# Fixed-energy WKB inversion and the rational S-function

## The statement

**Conventions.** Two particles of reduced mass $\mu$ collide at the energy $E=\hbar^2k^2/2\mu$ in a real central potential $V(r)$. The partial wave $l$ is labelled by $\lambda=l+\tfrac12$, treated as a continuous positive variable. The S-function is $S(\lambda)=e^{2i\delta(\lambda)}$, with $\delta$ continuous and $\delta(\infty)=0$; this fixes the multiple of $\pi$ that $S$ leaves open. A prime denotes the derivative with respect to the function's argument. Square roots of complex numbers are taken with positive real part.

**The inversion.** In the semiclassical limit the phase shift defines a quasipotential

$$Q(t)=\frac{4E}{\pi}\int_t^\infty\frac{\delta'(\lambda)\,d\lambda}{\sqrt{\lambda^2-t^2}},\tag{1}$$

and the potential follows as a curve with the dimensionless parameter $t>0$:

$$kr=t\,e^{Q(t)/2E},\qquad V=E\left(1-e^{-Q(t)/E}\right).\tag{2}$$

**The rational case.** The Lipperheide–Fiedeldey S-function is

$$S(\lambda)=\prod_{n=1}^N\frac{\lambda^2-\beta_n^2}{\lambda^2-\alpha_n^2},\tag{3}$$

where no $\alpha_n^2$ or $\beta_n^2$ is real and factors may be repeated. Its quasipotential is

$$Q(t)=2iE\sum_{n=1}^N\left[\frac1{\sqrt{t^2-\alpha_n^2}}-\frac1{\sqrt{t^2-\beta_n^2}}\right].\tag{4}$$

A real potential requires $|S|=1$ for real $\lambda$. We secure this by taking $\beta_n=\alpha_n^*$ wherever $Q$ is converted into $V$.

**The link between (1) and (4).** The logarithmic derivative of (3) is $2i\delta'$, so

$$\delta'(\lambda)=-i\sum_n\left[\frac{\lambda}{\lambda^2-\beta_n^2}-\frac{\lambda}{\lambda^2-\alpha_n^2}\right].\tag{5}$$

For non-real $a^2$ the substitution $v=\sqrt{\lambda^2-t^2}$ gives

$$\int_t^\infty\frac{\lambda\,d\lambda}{(\lambda^2-a^2)\sqrt{\lambda^2-t^2}}=\int_0^\infty\frac{dv}{v^2+t^2-a^2}=\frac{\pi}{2\sqrt{t^2-a^2}}.\tag{6}$$

The last equality requires the root with positive real part, which is the reason for that convention. Inserting (5) into (1) produces the factor $(4E/\pi)(-i)(\pi/2)=-2iE$ in front of the $\beta_n$ terms and its opposite in front of the $\alpha_n$ terms, which is (4).

This identity contains no scattering theory and can be read in either direction. The first route derives (1) and (2) and uses it to reach (4). The second derives (4) and (2) and uses it to reach (1).

## First route: Abel inversion of the phase integral

**The starting formula.** With Langer's replacement of $l(l+1)$ by $\lambda^2$ and a single simple turning point $r_0$, the WKB phase shift is

$$\delta(\lambda)=\lim_{R\to\infty}\left[\int_{r_0}^R\sqrt{k^2r^2\left(1-\frac VE\right)-\lambda^2}\,\frac{dr}{r}-\int_{\lambda/k}^R\sqrt{k^2r^2-\lambda^2}\,\frac{dr}{r}\right].\tag{7}$$

Each integral diverges with $R$, so they are subtracted at a common radius. The unknown $V$ stands under the root and also determines $r_0$, so the relation between $V$ and $\delta$ is nonlinear.

**The variable that makes it linear.** Define

$$t=kr\sqrt{1-\frac VE},\qquad Q=2E\ln\frac{kr}{t}=-E\ln\left(1-\frac VE\right).\tag{8}$$

Solving these definitions for $r$ and $V$ gives (2). Assume that $t(r)$ is smooth and rises from $0$ to $\infty$ with $dt/dr>0$ across the outer region where $V<E$. Then $Q$ is a function of $t$, the turning point lies at $t=\lambda$ whatever the potential, and

$$\frac{dr}{r}=\left(\frac1t+\frac{Q'(t)}{2E}\right)dt.$$

Assume also that $V=O(r^{-1-\epsilon})$ and $V'=O(r^{-2-\epsilon})$ at large $r$, with $\epsilon>0$. By (8), $Q$ and $Q'$ then fall off with the same powers of $t$.

**Where the free integral goes.** The term $dt/t$ turns the first integral of (7) into $\int\sqrt{t^2-\lambda^2}\,dt/t$, taken from $\lambda$ to $t(R)$. The second integral is the same expression taken from $\lambda$ to $kR$. The integrand is below one, and the upper limits differ by a quantity of order $kRV(R)/E$, which tends to zero. The two therefore cancel, leaving

$$\delta(\lambda)=\frac1{2E}\int_\lambda^\infty\sqrt{t^2-\lambda^2}\;Q'(t)\,dt=-\frac1{2E}\int_\lambda^\infty\frac{t\,Q(t)\,dt}{\sqrt{t^2-\lambda^2}}.\tag{9}$$

The second form follows by parts. The boundary term vanishes at $t=\lambda$ through the root and at infinity because $tQ\to0$. The phase is linear in $Q$, and no expansion in $V/E$ has been made.

**Which form to differentiate.** The integrand of the first form in (9) vanishes at the lower limit, so differentiation with respect to $\lambda$ produces no boundary term:

$$\delta'(\lambda)=-\frac{\lambda}{2E}\int_\lambda^\infty\frac{Q'(t)\,dt}{\sqrt{t^2-\lambda^2}}.\tag{10}$$

**Undoing the integral.** Divide (10) by $\sqrt{\lambda^2-s^2}$, with $s>0$, and integrate over $\lambda$ from $s$ to infinity. The double integral covers the region $s<\lambda<t$. Exchanging the order gives

$$\int_s^\infty\frac{\delta'(\lambda)\,d\lambda}{\sqrt{\lambda^2-s^2}}=-\frac1{2E}\int_s^\infty dt\,Q'(t)\int_s^t\frac{\lambda\,d\lambda}{\sqrt{(t^2-\lambda^2)(\lambda^2-s^2)}}.$$

In the inner integral put $\lambda^2=s^2+(t^2-s^2)\sin^2\chi$. Both $\lambda\,d\lambda/d\chi$ and the root become $(t^2-s^2)\sin\chi\cos\chi$, so the integral equals $\int_0^{\pi/2}d\chi=\pi/2$ for every $s$ and $t$. The kernel is positive and $|Q'|$ is integrable on $(s,\infty)$, so Fubini's theorem permits the exchange.

Since $Q(\infty)=0$, the right side is $-(\pi/4E)\,[0-Q(s)]=\pi Q(s)/4E$. This proves (1), and (5) and (6) then give (4).

**The converse.** The argument so far presupposes that a potential with the given phase exists. For (3) this can be verified. With $v=\sqrt{t^2-\lambda^2}$, the second form of (9) applied to one term of (4) reads

$$-i\int_0^\infty\left[\frac1{\sqrt{v^2+\lambda^2-\alpha^2}}-\frac1{\sqrt{v^2+\lambda^2-\beta^2}}\right]dv=\frac1{2i}\left[\ln(\lambda^2-\beta^2)-\ln(\lambda^2-\alpha^2)\right].$$

Here the antiderivative of each root is $\ln\left(v+\sqrt{v^2+\lambda^2-a^2}\right)$, and the two contributions from infinity cancel. The right side is the phase of one factor of (3). The curve (2) thus reproduces the given S-function, provided $r$ increases with $t$.

**The classical meaning of the integrand.** For the impact parameter $\lambda/k$ the classical deflection, counted positive for repulsion, is

$$\Theta(\lambda)=\pi-2\lambda\int_{r_0}^\infty\frac{dr}{r\sqrt{t^2-\lambda^2}}.$$

The term $dt/t$ in $dr/r$ cancels the $\pi$, and by (10) the remainder is $\Theta=2\delta'$. Formula (1) is therefore an integral over the deflection function.

## Second route: adding poles to the wave equation

**The radial equation in a logarithmic variable.** Put $x=\ln kr$, write the reduced radial function as $u=\sqrt r\,\varphi$, and denote $d/dx$ by a dot. Then $r^2u''=\sqrt r\,(\ddot\varphi-\varphi/4)$, and the radial Schrödinger equation becomes

$$\ddot\varphi=(\lambda^2-T)\,\varphi,\qquad T(x)=t^2=k^2r^2\left(1-\frac VE\right).\tag{11}$$

The combination $l(l+1)+\tfrac14=\lambda^2$ arises here without approximation. Let $T\to0$ as $x\to-\infty$, so that the regular solution behaves as $e^{\lambda x}$. Its form at large $r$ defines $S$:

$$\varphi\propto r^{-1/2}\left[e^{-i(kr-l\pi/2)}-S\,e^{i(kr-l\pi/2)}\right].$$

The plan is to change $T$ so that $S$ acquires one factor of (3), and to repeat this $N$ times, starting from $V=0$.

**Two auxiliary solutions.** Let the seeds $\varphi_\alpha$ and $\varphi_\beta$ solve (11) with $\lambda^2$ replaced by $\alpha^2$ and $\beta^2$. Their logarithmic derivatives $L_a=\dot\varphi_a/\varphi_a$, with $a=\alpha$ or $\beta$, obey Riccati equations, and from them we form a function $g$:

$$\dot L_a=a^2-T-L_a^2,\qquad g=\frac{\alpha^2-\beta^2}{L_\alpha-L_\beta}.\tag{12}$$

Subtracting the two Riccati equations eliminates $T$ and gives $\dot g=g(L_\alpha+L_\beta)-g^2$.

**The Darboux step, written out.** For any solution $\varphi$ of (11) define

$$w=L_\beta\varphi-\dot\varphi,\qquad \tilde\varphi=(\lambda^2-\beta^2)\varphi+gw.$$

Equations (11) and (12) give $\dot w=-(\lambda^2-\beta^2)\varphi-L_\beta w$. With the abbreviation $M=L_\beta-g$ and the relation $gL_\alpha=gL_\beta+\alpha^2-\beta^2$, one differentiation yields

$$\dot{\tilde\varphi}=M\tilde\varphi-(\lambda^2-\alpha^2)\,w.$$

In the second differentiation the terms in $\varphi$ and $w$ recombine into $\tilde\varphi$:

$$\ddot{\tilde\varphi}=\left(\dot M+M^2+\lambda^2-\alpha^2\right)\tilde\varphi.$$

Now $\dot M+M^2=\beta^2-T-\dot g-2gL_\beta+g^2$. Replacing $g^2$ by $g(L_\alpha+L_\beta)-\dot g$ turns this into $\alpha^2-T-2\dot g$. Hence

$$\ddot{\tilde\varphi}=(\lambda^2-\tilde T)\,\tilde\varphi,\qquad \tilde T=T+2\dot g.\tag{13}$$

Because $g$ does not contain $\lambda$, a single new potential serves all partial waves.

**Keeping the new potential real and finite.** Take $\beta=\alpha^*$ and $\varphi_\beta=\varphi_\alpha^*$, with $\operatorname{Re}\alpha>0$, and write $B=\operatorname{Im}\alpha^2$. Then $g=B/\operatorname{Im}L_\alpha$ is real. The flux $j=|\varphi_\alpha|^2\operatorname{Im}L_\alpha$ obeys $\dot j=B|\varphi_\alpha|^2$ by (11).

For $B>0$ choose the seed that is purely incoming at infinity. Its flux is negative there and increases with $x$, so it is negative everywhere. For $B<0$ choose the seed that is regular at the origin, whose flux starts from zero and decreases. In both cases $j<0$, so $g$ has no pole.

**A premise for negative $B$.** The regular seed has an outgoing part as well as an incoming one, and we drop the outgoing part. For $V=0$ this seed is the Bessel function $J_\alpha(kr)$, proportional to $r^{-1/2}\cos(kr-\pi\alpha/2-\pi/4)$ at large $r$. The dropped wave then has the relative amplitude $e^{-\pi|\operatorname{Im}\alpha|}$.

**The factor gained by $S$.** As $x\to-\infty$, the functions $L_\beta$ and $g$ tend to constants. A regular $\varphi\propto e^{\lambda x}$ therefore gives a regular $\tilde\varphi$.

At large $r$ we have $L_\alpha\simeq-ikr$, $L_\beta\simeq ikr$ and $g\simeq i(\alpha^2-\beta^2)/2kr$. For the outgoing part of $\varphi$ the leading terms of $w$ cancel, so $gw/\varphi\to0$ and this part is multiplied by $\lambda^2-\beta^2$. For the incoming part $w\simeq2ikr\,\varphi$, so $gw/\varphi\to\beta^2-\alpha^2$ and this part is multiplied by $\lambda^2-\alpha^2$. The ratio of the two amplitudes becomes

$$\tilde S=S\,\frac{\lambda^2-\beta^2}{\lambda^2-\alpha^2}.\tag{14}$$

Starting from $S=1$, a chain of $N$ steps builds (3). Each step takes its seeds from the potential left by the previous one.

**Where the semiclassical limit enters.** Put $p_a=\sqrt{t^2-a^2}$, and let $t$, $\dot t$ and $|p_a|$ be of a common large order $\Lambda$. In the Riccati equation $L_a^2=-p_a^2-\dot L_a$, the derivative is of order $\Lambda$ and $p_a^2$ is of order $\Lambda^2$. To leading order, with the signs fixed at infinity,

$$L_\alpha=-ip_\alpha,\qquad L_\beta=ip_\beta,\qquad g=\frac{p_\beta^2-p_\alpha^2}{-i(p_\alpha+p_\beta)}=i(p_\beta-p_\alpha).\tag{15}$$

Since $a^2$ is not real, $t^2-a^2$ neither vanishes nor crosses the negative real axis. The seeds have no turning point at real $x$, and we take (15) to hold along the whole axis.

**Why the steps add.** From $\dot p_a=t\dot t/p_a$ and (13), the change of $t$ at fixed $x$ is, to first order,

$$\Delta t=\frac{\dot g}{t}=i\,\dot t\left(\frac1{p_\beta}-\frac1{p_\alpha}\right).$$

This depends on the potential already present, through $\dot t$. For $\dot t>0$ the same small change can be described as a displacement of the graph of $t(x)$ along $x$, at fixed $t$:

$$\Delta x=-\frac{\Delta t}{\dot t}=i\left[\frac1{\sqrt{t^2-\alpha^2}}-\frac1{\sqrt{t^2-\beta^2}}\right].\tag{16}$$

The slope has cancelled. The displacement depends on $t$, $\alpha$ and $\beta$ and is independent of the earlier steps, so successive displacements add.

Each displacement is of order $1/\Lambda$, and the terms dropped in (15) and (16) contribute at order $1/\Lambda^2$. A chain with $N$ of order $\Lambda$ thus gives a total displacement of order one, with dropped terms of order $1/\Lambda$.

**Collecting the result.** Free motion has $x=\ln t$. After $N$ steps $x=\ln t+\sum_n\Delta x_n$. Call this sum $Q/2E$; then (16) is (4), and exponentiation gives $kr=t\,e^{Q/2E}$. The definition of $T$ in (11) gives $1-V/E=(t/kr)^2=e^{-Q/E}$, which completes (2).

Reading (6) from right to left converts each root in (4) into an integral, and by (5) the integrands sum to that of (1). Dominated convergence extends (1) to any $\delta'$ that, as a function of $\lambda/\Lambda$, is a pointwise limit of sums (5) bounded by a common multiple of $(1+\lambda/\Lambda)^{-2}$.

## What each route assumes

**Both routes.** The potential is real and central, and the energy is fixed. The phase is supplied for continuous $\lambda$. Values at integer $l$ do not determine $\delta'$, so an interpolation such as (3) is part of the input. Both routes also need a one-to-one relation between $r$ and $t$ in the outer region where $V<E$. This condition can be written in terms of the potential or of the quasipotential:

$$\frac{d(t^2)}{dr}=\frac{2k^2r}{E}\left(E-V-\frac{rV'}{2}\right)>0,\qquad m(t)\equiv\frac{d\ln r}{d\ln t}=1+\frac{tQ'}{2E}>0.\tag{17}$$

If the first expression vanishes at some radius where $V<E$, the trajectory with $\lambda=t$ has a double turning point there. That is a circular orbit, so orbiting is excluded. If $m$ changes sign, the curve (2) folds back and defines no single-valued $V(r)$. The second inequality must therefore be checked on the result of an inversion.

**The first route.** It takes the WKB phase (7) as its premise for every real $\lambda$ used, with one simple turning point, and it needs the stated decay of $V$ and $V'$. It requires no analytic form of $\delta$, and it makes no approximation after (7).

It admits an impenetrable core: if $V=E$ at a radius $r_c>0$, then $Q\simeq2E\ln(kr_c/t)$ as $t\to0$, and (2) covers $r>r_c$. By (1), the potential at a given turning point is fixed by the phases with $\lambda\ge t$, that is, by trajectories that come no closer.

**The second route.** It assumes the product (3) with conjugate pairs, or a limit of such products. Its short-wave approximation is made on the seeds, at the complex angular momenta $\alpha_n$ and $\beta_n$, each treated as a single wave without reflection. Each step must be small, and $\dot t>0$ must hold for every intermediate potential.

It uses neither (7) nor a connection formula at a real turning point, because the physical partial waves are carried through the identity (13). It constructs the potential, whereas the first route shows that at most one potential within its premises has the given WKB phase in the accessible region.

## A model Na–K collision with a rainbow

**Real forms.** Write $\alpha_n^2=A_n+iB_n$ and $\rho_n=\sqrt{(t^2-A_n)^2+B_n^2}$. For conjugate pairs, (3), (5) and (4) become

$$\delta=\sum_n\arg(\lambda^2-A_n+iB_n),\qquad \Theta=-4\lambda\sum_n\frac{B_n}{(\lambda^2-A_n)^2+B_n^2},\tag{18}$$

$$\frac QE=-4\sum_n\frac{B_n}{\rho_n\sqrt{2(\rho_n+t^2-A_n)}}.\tag{19}$$

A factor with $B_n>0$ is attractive, and one with $B_n<0$ is repulsive. Each contributes less than $\pi$ in magnitude to $\delta$, so a phase of many radians needs many factors.

**The model.** Take masses of 23 amu for Na and 39 amu for K and a thermal collision energy of 30 meV, so that $k$ = 14.4 Å⁻¹. Assume an attractive pole $\alpha_1$ = 100 + 30i repeated 20 times, and a repulsive pole $\alpha_2$ = 30 − 40i repeated 50 times. These poles and multiplicities are assumed parameters, and the results below belong to the model and not to the real atom pair.

**The rainbow.** The deflection (18) has a minimum at $\lambda_R$ = 103, which gives a rainbow angle $|\Theta|$ of 52.8 degrees. A branch of the classical cross section at the scattering angle $\theta$ contributes $\lambda/(k^2\sin\theta\,|\Theta'|)$, which diverges at this point. The integrand of (1) contains $\Theta/2$ and no division by $\Theta'$, so the inversion passes smoothly through the rainbow.

**The potential.** The slope $m(t)$ has its smallest value, 0.131, at $t$ = 47.9. It is positive, so (17) holds and the curve is single-valued. Equations (19) and (2) give:

| $t$ | $Q/E$ | $r$ (Å) | $V$ (meV) |
|---|---|---|---|
| 20 | 1.36 | 2.74 | 22.3 |
| 40 | 0.591 | 3.73 | 13.4 |
| 60 | −0.0940 | 3.97 | −2.96 |
| 90 | −0.505 | 4.85 | −19.7 |
| 120 | −0.240 | 7.38 | −8.15 |
| 160 | −0.0488 | 10.8 | −1.50 |

The potential crosses zero at 3.93 Å. Since $V$ increases with $Q$, the bottom of the well lies at the minimum of $Q$, at $t$ = 90.3. The well is 19.7 meV deep at $r$ = 4.87 Å. The rainbow trajectory turns farther out, at 5.79 Å.

**The two routes in numbers.** Integrating (7) over this potential at $\lambda_R$ gives a phase of 15.90 rad, and the rational phase (18) is 15.90 rad. In the language of the second route, at the bottom of the well each attractive factor displaces $x$ by −0.0195 and each repulsive factor by 0.00276. The displacements sum to −0.252, which moves the point from its free position $t/k$ = 6.26 Å to the radius of the well.

The full potential (2) is compared in the figure with its weak-potential limit $V\simeq Q(kr)$, which ignores the displacement, for the model's poles at $E$ = 30 meV. The two curves cross zero at the same radius and merge at large $r$, but the limit has a well only 15.1 meV deep at 6.26 Å. The full inversion deepens the well to 19.7 meV, moves it inward to 4.87 Å and steepens the wall on its inner side.

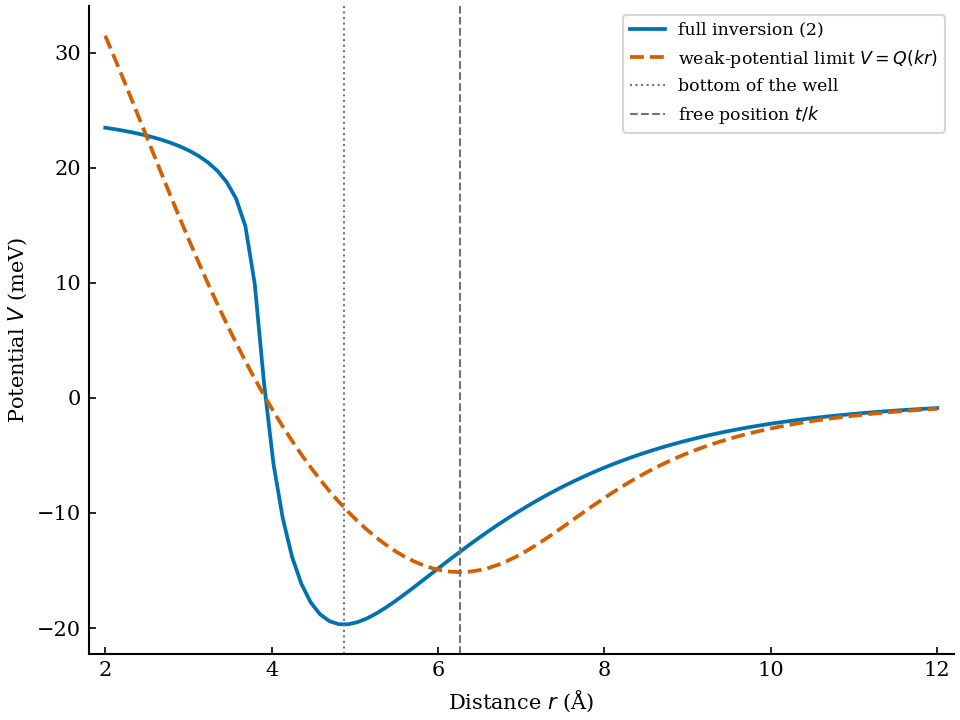

**The tail of a finite product.** Expanding (4) at large $t$ gives

$$\frac QE=-\frac{2}{t^3}\sum_nB_n-\frac{3}{t^5}\sum_nA_nB_n+O(t^{-7}).$$

The expansion contains odd powers alone, and $V\simeq Q$ and $kr\simeq t$ at large distance. No finite product therefore has a leading tail proportional to $r^{-6}$. The model's parameters satisfy $\sum_nB_n=0$, so its tail is $-C_5/r^5$, with $C_5=3Ek^{-5}\sum_nA_nB_n$ = 170 eV Å⁵.

**The core of a finite product.** By (19), $Q(0)$ is finite, so the curve (2) reaches $r=0$ with $V(0)<E$. In the model $V(0)$ = 24.3 meV. The core is penetrable, and (18) accordingly gives $\Theta(0)=0$. The repulsive branch of the deflection then has a maximum of its own, a second rainbow, of 92.2 degrees at $\lambda$ = 33.1.